# How much delayed pad compression is left when the wafer comes round again?

## Question

My polishing platen turns at 60 rpm, and the wafer covers 30 percent of the pad track I am looking at. A patch of pad on that track is squeezed at stress $S$ for a time $t_1$, then left free for a time $t_2$, once per turn. I describe the delayed part of the pad's compression by a Kelvin–Voigt response with modulus $E_1$ and retardation time $T$. For the strain left just before the wafer returns, once the cycle repeats itself, I have the formula

$$
\varepsilon_{\rm res}=\frac{S}{E_1}\,\frac{\left(1-e^{-t_1/T}\right)e^{-t_2/T}}{1-e^{-(t_1+t_2)/T}} .
$$

What is the smallest model that gives this exactly? How does a fresh pad get to that state, and what changes if the pad has more than one retardation time?

## Answer

One spring and one dashpot in parallel are enough. Their common strain is a single number, and one turn of the platen maps that number linearly onto its next value. Your formula is the fixed point of this map. A fresh pad approaches it geometrically, with the ratio $e^{-(t_1+t_2)/T}$ per turn. With several retardation times, each one contributes a term of the same form.

### The model

Count compressive stress and strain as positive, and measure strain relative to the uncompressed pad thickness. The spring carries $E_1\varepsilon$ and the dashpot carries $\eta\dot\varepsilon$. With $T=\eta/E_1$, the balance of stresses is

$$
T\dot\varepsilon+\varepsilon=\frac{\sigma(t)}{E_1}.
$$

The wafer's footprint stays in place while the platen turns at constant speed. The pressure is uniform under the wafer and zero elsewhere on the track, so $\sigma$ switches between $S$ and 0. Rotation of the wafer about its own axis leaves this stress pattern unchanged.

No smaller combination of these parts will do. A spring alone has the strain $\sigma/E_1$, which vanishes as soon as the load is removed. A dashpot alone never recovers, so under repeated loading its strain grows by $St_1/\eta$ per turn and has no periodic state.

A further spring in series, for the pad's instantaneous response, would change the strain under load. It would add nothing to the residual, because its own strain is zero whenever $\sigma=0$.

### One turn, solved

Write $\varepsilon_\infty=S/E_1$ for the delayed strain under a permanent load, and abbreviate

$$
a=e^{-t_1/T},\qquad b=e^{-t_2/T}.
$$

Let $r_n$ be the strain left after $n$ complete turns, just before the next loading. During that loading, with $t$ counted from its start,

$$
\varepsilon(t)=\varepsilon_\infty+(r_n-\varepsilon_\infty)e^{-t/T}.
$$

At $t=t_1$ the strain has reached

$$
p_{n+1}=(1-a)\,\varepsilon_\infty+a\,r_n .
$$

The free interval multiplies this by $b$:

$$
r_{n+1}=b\,p_{n+1}=ab\,r_n+b(1-a)\,\varepsilon_\infty .
$$

A periodic state requires $r_{n+1}=r_n=r_*$, which gives

$$
r_*=\varepsilon_\infty\,\frac{b(1-a)}{1-ab}.
$$

Putting back $a$ and $b$ reproduces your formula, for all positive $S$, $E_1$, $T$, $t_1$ and $t_2$.

Subtracting the fixed-point equation from the map gives $r_{n+1}-r_*=ab\,(r_n-r_*)$. Since $0<ab<1$, every starting strain leads to the same periodic state. For a fresh pad, $r_0=0$ and

$$
r_n=r_*\left[1-(ab)^n\right].
$$

The denominator $1-ab$ is therefore the memory of earlier passes. Without it, the formula would give $r_1=b(1-a)\varepsilon_\infty$, the residual after a single pass on a fresh pad.

### Your platen, with numbers

One turn takes $P=t_1+t_2=$ 1 s. With the stated coverage, $t_1=$ 0.300 s and $t_2=$ 0.700 s.

The pad parameters are those of a model pad:

- assumed stress $S=$ 20 kPa;
- assumed delayed modulus $E_1=$ 20 MPa, for compression through the thickness;
- assumed retardation time $T=$ 2 s;
- assumed uncompressed thickness $h_0=$ 2 mm, with the strain uniform through it.

These give $\varepsilon_\infty=$ 0.00100. The following table applies the map turn by turn to a fresh pad. Strains are in units of $\varepsilon_\infty$.

| Turn $n$ | End of loading, $p_n/\varepsilon_\infty$ | Just before reloading, $r_n/\varepsilon_\infty$ | Share of the periodic residual, $r_n/r_*$ |
|---|---:|---:|---:|
| 1 | 0.139 | 0.0982 | 0.393 |
| 2 | 0.224 | 0.158 | 0.632 |
| 3 | 0.275 | 0.194 | 0.777 |
| 4 | 0.306 | 0.216 | 0.865 |
| 5 | 0.325 | 0.229 | 0.918 |
| Periodic state | 0.354 | 0.249 | 1 |

The periodic residual strain is $r_*=$ 2.49 × 10⁻⁴. It corresponds to a thickness loss $h_0r_*=$ 499 nm just before the wafer returns. After the first pass the loss is 196 nm, so the accumulated memory raises the residual by the factor $1/(1-ab)=$ 2.54.

To come within a fraction $\delta$ of the periodic residual, a fresh pad needs $(ab)^n\le\delta$, or

$$
n\ge\frac{T}{P}\ln\frac1\delta .
$$

For $\delta=$ 1 percent, the first whole number of turns that satisfies this is 10.

### Comparison with the general statement

Now drop the spring and dashpot, and describe the pad by its creep compliance $J(t)$: the strain per unit stress at time $t$ after a constant stress is switched on. Assume that the response is linear and that the pad's properties do not change with time. Boltzmann superposition then applies.

Consider the instant just before a reloading. The pass counted $k$ turns back began a time $kP$ ago and ended a time $kP-t_1$ ago. It is a stress $S$ switched on at the first time and a stress $-S$ added at the second, so it leaves the strain $S[J(kP)-J(kP-t_1)]$. If the sum over all earlier passes converges, the periodic residual is

$$
r_*=S\sum_{k=1}^{\infty}\left[J(kP)-J(kP-t_1)\right].
$$

For the one-element model, $J(t)=(1-e^{-t/T})/E_1$. Each term becomes

$$
\frac{S}{E_1}\left(e^{t_1/T}-1\right)e^{-kP/T},
$$

and the geometric series sums to

$$
r_*=\frac{S}{E_1}\,\frac{e^{t_1/T}-1}{e^{P/T}-1}.
$$

Multiplying numerator and denominator by $e^{-P/T}$ turns this into the fixed point found above. The two routes agree: the map stores the past in one strain, while the sum lists the past passes one by one. Stopping the sum at $k=n$ gives the fresh-pad result $r_n$.

For several Kelvin–Voigt elements in series, all elements carry the same stress and their strains add. With moduli $E_j$ and times $T_j$,

$$
r_*=\sum_j\frac{S}{E_j}\,\frac{e^{t_1/T_j}-1}{e^{P/T_j}-1}.
$$

Your formula is the case of one term.

Here is a two-term example. Give both elements the modulus $2E_1$, so that their total strain under a permanent load is still $\varepsilon_\infty$. Take the assumed retardation times 0.5 s and 8 s. The residual is then 0.208 $\varepsilon_\infty$, compared with 0.249 $\varepsilon_\infty$ for the single element. The final strain under permanent load therefore does not fix the residual; the retardation times matter as well.

### What platen speed does

Let $f=t_1/P$ be the covered fraction of the track and $u=P/T$ the turn time in units of the retardation time. The one-element result becomes

$$
\frac{r_*}{\varepsilon_\infty}=G(u)=\frac{e^{fu}-1}{e^u-1}.
$$

Keep $f$, $S$, $E_1$ and $T$ fixed while the speed changes. The logarithmic derivative is

$$
u\,\frac{d\ln G}{du}=H(fu)-H(u),\qquad H(y)=\frac{y}{1-e^{-y}} .
$$

The function $H$ increases for $y>0$, because

$$
H'(y)=\frac{e^{-y}\left(e^y-1-y\right)}{(1-e^{-y})^2}>0 .
$$

Since $f<1$, the derivative of $G$ is negative. A faster platen has a smaller $u$ and therefore leaves a larger residual. At twice your speed, the model pad retains 0.274 $\varepsilon_\infty$ instead of 0.249 $\varepsilon_\infty$.

The two limits are

$$
G\to f\quad(u\to0),\qquad G\to0\quad(u\to\infty).
$$

Hence $r_*<f\,\varepsilon_\infty$ at every finite speed. The bound also has a direct meaning. Integrate the equation of motion over one periodic turn: the term $T\dot\varepsilon$ contributes nothing, because the strain returns to its starting value. What remains is

$$
\frac1P\int_0^P\varepsilon\,dt=f\,\frac{S}{E_1}.
$$

The mean delayed strain is thus independent of both speed and retardation time. The strain rises during loading and falls during recovery, so the residual is the lowest point of the cycle and lies below this mean. Raising the speed brings that lowest point closer to the mean, while the mean itself stays where it is.

Platen speed runs along the horizontal axis of the figure, which shows the highest and lowest delayed strain of the periodic cycle for the one-element pad, with the coverage held at 30 percent and $T$ at 2 s. As the speed rises, the two curves close in on the constant mean from above and below.

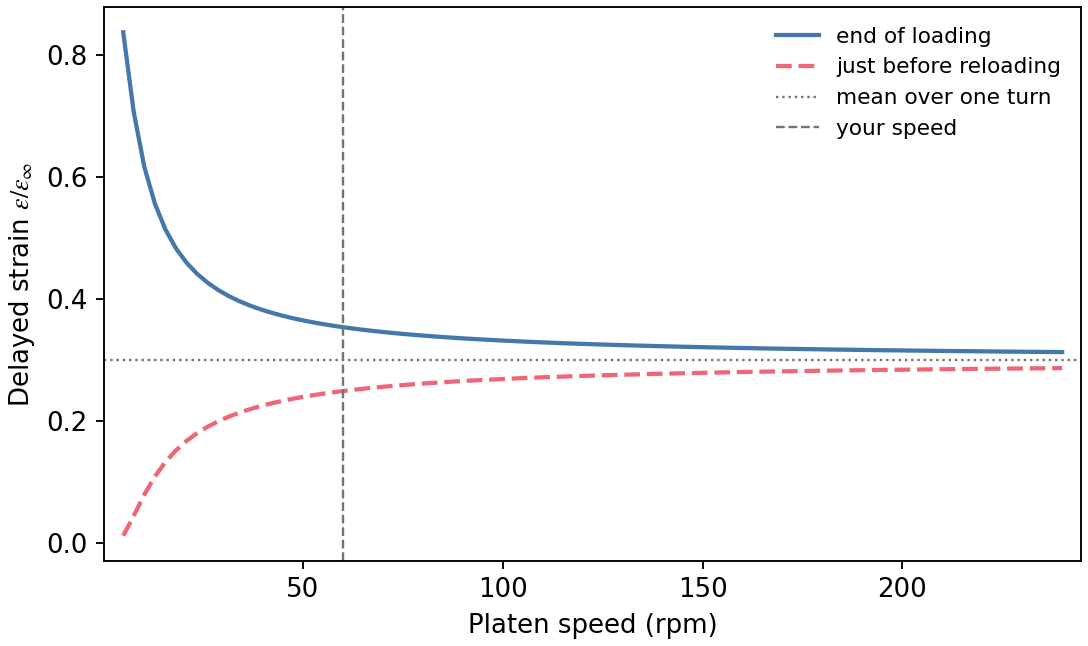

